\section*{Two wavelengths, one plasma slab: a chlorine discharge at 40.68 MHz}

\subsection*{Problem}

A chlorine plasma fills the middle of the gap between two parallel, circular, perfectly conducting plates. The plates lie at $z=\pm\ell$. The plasma occupies $|z|<d$, and two equal sheaths of width $s$ separate it from the plates, so that $\ell=d+s$. Two modes of this cavity have been mapped along the radius $r$ at the same frequency and in the same plasma. In each mode the axial field follows $E_z\propto J_0(kr)$, and the wavelength is defined by $\lambda=2\pi/k$. The made-up readings are:

\begin{center}
\begin{tabular}{ll}
frequency & $f=40.68$ MHz\\
plate separation & $2\ell=42$ mm\\
symmetric mode ($E_z$ even in $z$) & $\lambda_s=1.90$ m\\
antisymmetric mode ($E_z$ odd in $z$) & $\lambda_a=1.60$ m
\end{tabular}
\end{center}

Find $\delta/s$ and $d/\delta$, where $\delta=c/\omega_p$ is the collisionless skin depth and $\omega_p$ the electron plasma frequency. Then find $\delta$, $s$, $d$ and the electron density $n_e$.

\textbf{Premises.} The plasma is uniform, cold and collisionless. Its ions are immobile at the drive frequency, so the electrons carry the plasma current. The sheaths contain no electrons and have the permittivity of vacuum; their edges are sharp and at rest. The fields are linear and vary as $e^{j\omega t}$ with $\omega=2\pi f$. The vacuum wavenumber is $k_0=\omega/c$. The sheaths are thin, $|k^2-k_0^2|^{1/2}s\ll1$, and the plasma is dense, $k\delta\ll1$ and $k_0\delta\ll1$.

\subsection*{Solution}

\subsubsection*{Step 1: the fields in each layer}

Write the magnetic field as $H_\phi=h(z)J_1(kr)$. In a layer of relative permittivity $\varepsilon$, Amp\`ere's law gives
\begin{equation}
E_r=-\frac{h'(z)}{j\omega\varepsilon_0\varepsilon}J_1(kr),\qquad
E_z=\frac{k\,h(z)}{j\omega\varepsilon_0\varepsilon}J_0(kr).
\end{equation}
Faraday's law then requires
\begin{equation}
h''=(k^2-\varepsilon k_0^2)\,h .
\end{equation}

\textbf{Predict.} The plasma has $\varepsilon_p=1-\omega_p^2/\omega^2$. What does $k^2-\varepsilon_pk_0^2$ become when it is written with $\delta$?

\textbf{Answer.} Since $k_0^2\omega_p^2/\omega^2=\omega_p^2/c^2=1/\delta^2$, the two layers have
\begin{equation}
\alpha_0^2=k^2-k_0^2\ \text{(sheath)},\qquad
\alpha_p^2=k^2-k_0^2+\frac1{\delta^2}\ \text{(plasma)} .
\end{equation}

At the upper plate $E_r=0$, hence $h'(\ell)=0$. The upper sheath therefore has
\begin{equation}
h=A\cosh[\alpha_0(\ell-z)],\qquad d<z<\ell .
\end{equation}
Within a layer $E_z$ is proportional to $h$, so both have the same parity. In the plasma,
\begin{equation}
h=B\cosh(\alpha_pz)\ \text{(symmetric)},\qquad
h=B\sinh(\alpha_pz)\ \text{(antisymmetric)} .
\end{equation}

\subsubsection*{Step 2: joining the layers}

\textbf{Predict.} Two tangential fields are continuous at $z=d$. Which single combination of $h$ and $h'$ removes the amplitudes $A$ and $B$?

\textbf{Answer.} Continuity of $H_\phi$ fixes $h$, and continuity of $E_r$ fixes $h'/\varepsilon$. Their quotient $h'/(\varepsilon h)$ is free of amplitudes. Equating its values on the two sides gives
\begin{equation}
-\alpha_0\tanh(\alpha_0s)=\frac{\alpha_p}{\varepsilon_p}\,T,\qquad
T=\begin{cases}\tanh(\alpha_pd)&\text{symmetric}\\ \coth(\alpha_pd)&\text{antisymmetric.}\end{cases}
\end{equation}
The lower sheath repeats this condition by symmetry. With $\varepsilon_p=1-1/(k_0\delta)^2$ it reads
\begin{equation}
\alpha_0\tanh(\alpha_0s)=\frac{k_0^2\delta^2}{1-k_0^2\delta^2}\,\alpha_p\,T .
\label{eq:full}
\end{equation}
The thin-sheath and dense-plasma premises have not yet been used.

\subsubsection*{Step 3: thin sheaths and dense plasma}

\textbf{Predict.} Replace each factor of \eqref{eq:full} by its leading term. Which mode will have the larger wavenumber?

\textbf{Answer.} For a thin sheath, $\alpha_0\tanh(\alpha_0s)\to\alpha_0^2s=(k^2-k_0^2)s$. For a dense plasma at fixed $d/\delta$, $\alpha_p\to1/\delta$ and $1-k_0^2\delta^2\to1$. The two conditions become
\begin{equation}
k_s^2-k_0^2=k_0^2\,\frac{\delta}{s}\tanh\frac d\delta,\qquad
k_a^2-k_0^2=k_0^2\,\frac{\delta}{s}\coth\frac d\delta .
\label{eq:modes}
\end{equation}
Both right-hand sides are positive, so both modes have $k>k_0$. Because $\tanh x<1<\coth x$ for $x>0$, the antisymmetric mode has the larger wavenumber and the shorter wavelength. The readings have this order: $\lambda_a<\lambda_s$.

\subsubsection*{Step 4: the reciprocal relation}

\textbf{Predict.} The unknowns $\delta/s$ and $d/\delta$ occur in both conditions. Which operation removes $d/\delta$, and which removes $\delta/s$?

\textbf{Answer.} The functions $\tanh$ and $\coth$ are reciprocals. Multiplication removes $d/\delta$:
\begin{equation}
(k_s^2-k_0^2)(k_a^2-k_0^2)=k_0^4\,\frac{\delta^2}{s^2}.
\label{eq:product}
\end{equation}
Division removes $\delta/s$:
\begin{equation}
\frac{k_a^2-k_0^2}{k_s^2-k_0^2}=\coth^2\frac d\delta .
\label{eq:ratio}
\end{equation}

To insert wavelengths, define $\lambda_0=c/f$ and the pure numbers
\begin{equation}
a=\frac{k_s^2-k_0^2}{k_0^2}=\frac{\lambda_0^2}{\lambda_s^2}-1,\qquad
b=\frac{k_a^2-k_0^2}{k_0^2}=\frac{\lambda_0^2}{\lambda_a^2}-1 .
\end{equation}
Equations \eqref{eq:product} and \eqref{eq:ratio} then give
\begin{equation}
\frac\delta s=\sqrt{ab},\qquad
\frac d\delta=\operatorname{artanh}\sqrt{\frac ab}.
\label{eq:invert}
\end{equation}
A real, finite and positive $d/\delta$ requires $0<a<b$, which means $\lambda_a<\lambda_s<\lambda_0$. If the two mode labels were exchanged, the argument of artanh would exceed 1 and there would be no real solution.

\subsubsection*{Step 5: the two ratios in numbers}

With 1 MHz equal to $1\ \mu\mathrm{s}^{-1}$, the vacuum wavelength is
\begin{equation}
\lambda_0=\frac{299.8\ \mathrm{m}/\mu\mathrm{s}}{40.68\ \mu\mathrm{s}^{-1}}=7.370\ \mathrm{m}.
\end{equation}
Hence
\begin{align}
a&=\left(\frac{7.370\ \mathrm{m}}{1.90\ \mathrm{m}}\right)^2-1=14.04,\\
b&=\left(\frac{7.370\ \mathrm{m}}{1.60\ \mathrm{m}}\right)^2-1=20.21.
\end{align}
The metres cancel, and \eqref{eq:invert} yields
\begin{equation}
\frac\delta s=16.85,\qquad \frac d\delta=1.200.
\end{equation}

\subsubsection*{Step 6: from ratios to lengths}

\textbf{Predict.} Two ratios cannot set a length scale. Which datum has not yet been used, and how does it supply one?

\textbf{Answer.} The plate separation gives $\ell=d+s$. Taking out a factor $\delta$,
\begin{equation}
\ell=\delta\left(\frac d\delta+\frac s\delta\right)
\quad\Longrightarrow\quad
\delta=\frac{\ell}{d/\delta+s/\delta}.
\end{equation}
With $\ell=21.0$ mm and $s/\delta=1/(\delta/s)=0.0593$,
\begin{equation}
\delta=\frac{21.0\ \mathrm{mm}}{1.200+0.0593}=16.68\ \mathrm{mm}.
\end{equation}
The layer widths follow:
\begin{equation}
s=\frac{\delta}{\delta/s}=0.990\ \mathrm{mm},\qquad
d=\delta\,\frac d\delta=20.0\ \mathrm{mm}.
\end{equation}

\subsubsection*{Step 7: the electron density}

From $\omega_p^2=n_ee^2/(\varepsilon_0m_e)$ and $\delta=c/\omega_p$,
\begin{equation}
n_e=\frac{\varepsilon_0m_ec^2}{e^2}\,\frac1{\delta^2}.
\end{equation}
The first factor is an inverse length, $28.24\ \mathrm{pm}^{-1}$. Division by $\delta^2$ leaves an inverse volume:
\begin{equation}
\frac{n_e}{10^{17}\ \mathrm{m}^{-3}}=1.01.
\end{equation}

\textbf{Predict.} Chlorine also forms negative ions. Does this result give the positive-ion density?

\textbf{Answer.} No. For singly charged ions, neutrality requires $n_+=n_e+n_-$. The immobile ions do not enter $\varepsilon_p$, so the two wavelengths fix $n_e$ and leave $n_-$ and $n_+$ undetermined.

\subsubsection*{Step 8: checking the premises}

The larger of the two mode wavenumbers gives $k_a\delta=2\pi\delta/\lambda_a=0.0655$. Both $k_s\delta$ and $k_0\delta$ are smaller. For the sheaths, $(k_a^2-k_0^2)^{1/2}s<k_as<1/100$.

A stricter check returns to \eqref{eq:full}, which contains neither limit. Insert the $\delta$, $s$ and $d$ just found, and solve numerically for $k$ in each mode:

\begin{center}
\begin{tabular}{lll}
mode & reading & from \eqref{eq:full}\\
symmetric & 1.90 m & 1.898 m\\
antisymmetric & 1.60 m & 1.599 m
\end{tabular}
\end{center}

The wavelengths differ from the readings by 0.11 and 0.064 percent.

\subsubsection*{Step 9: what a reading error does}

\textbf{Predict.} Suppose $\lambda_a$ is read 1 percent too long, with $\lambda_s$ correct. Which ratio suffers the larger relative error, $\delta/s$ or $d/\delta$?

\textbf{Answer.} Differentiating $a$ and $b$ gives
\begin{equation}
\frac{da}{a}=-2\,\frac{a+1}{a}\,\frac{d\lambda_s}{\lambda_s},\qquad
\frac{db}{b}=-2\,\frac{b+1}{b}\,\frac{d\lambda_a}{\lambda_a}.
\end{equation}
For the first ratio, $\delta/s=\sqrt{ab}$ leads to
\begin{equation}
\frac{d(\delta/s)}{\delta/s}=-\frac{a+1}{a}\,\frac{d\lambda_s}{\lambda_s}-\frac{b+1}{b}\,\frac{d\lambda_a}{\lambda_a}.
\end{equation}
For the second, set $q=d/\delta$ and $t=\tanh q=\sqrt{a/b}$. Then $dq=dt/(1-t^2)$, and $t/(1-t^2)=\sinh q\cosh q=\tfrac12\sinh2q$. Therefore
\begin{equation}
dq=\frac{\sinh2q}{2}\left[\frac{b+1}{b}\,\frac{d\lambda_a}{\lambda_a}-\frac{a+1}{a}\,\frac{d\lambda_s}{\lambda_s}\right].
\end{equation}
To first order, the 1 percent error lowers $\delta/s$ by 1.05 percent and raises $d/\delta$ by 2.39 percent. The second ratio suffers more. By \eqref{eq:modes}, $a=(\delta/s)\tanh q$ and $b=(\delta/s)\coth q$, so that
\begin{equation}
dq=\left[\frac{\sinh2q}{2}+\frac s\delta\sinh^2q\right]\frac{d\lambda_a}{\lambda_a}-\left[\frac{\sinh2q}{2}+\frac s\delta\cosh^2q\right]\frac{d\lambda_s}{\lambda_s}.
\end{equation}
Both brackets increase with $q$. For a given relative error in one reading alone and fixed $\delta/s$, the absolute error of $d/\delta$ therefore grows with $d/\delta$. In the same limit $\tanh q$ and $\coth q$ both approach 1, and the two wavelengths merge.

The gap between the two curves closes as $d/\delta$ grows, with $\lambda_s$ falling and $\lambda_a$ rising towards a common value. Plotted are the wavelengths from \eqref{eq:modes} against $d/\delta$, with $f=40.68$ MHz and $\delta/s=16.8$ held fixed. The vertical line marks the solution $d/\delta=1.20$, where the curves pass through the two readings.

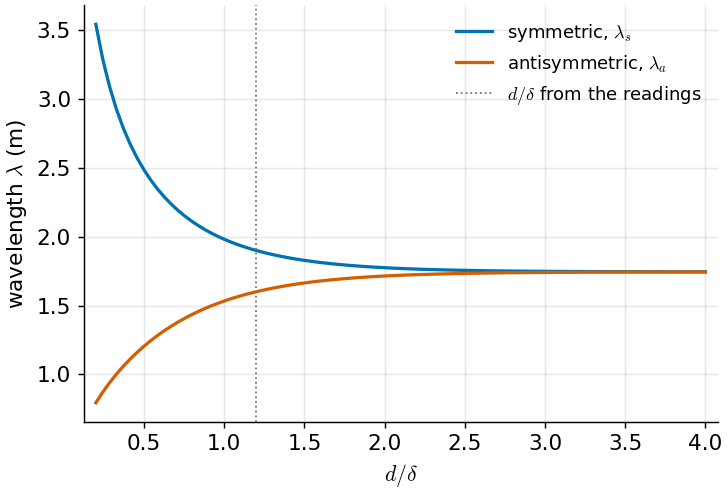

\subsubsection*{Result}

\begin{center}
\begin{tabular}{ll}
$\delta/s$ & 16.8\\
$d/\delta$ & 1.20\\
skin depth $\delta$ & 16.7 mm\\
sheath width $s$ & 0.990 mm\\
plasma half-width $d$ & 20.0 mm\\
$n_e/(10^{17}\ \mathrm{m}^{-3})$ & 1.01
\end{tabular}
\end{center}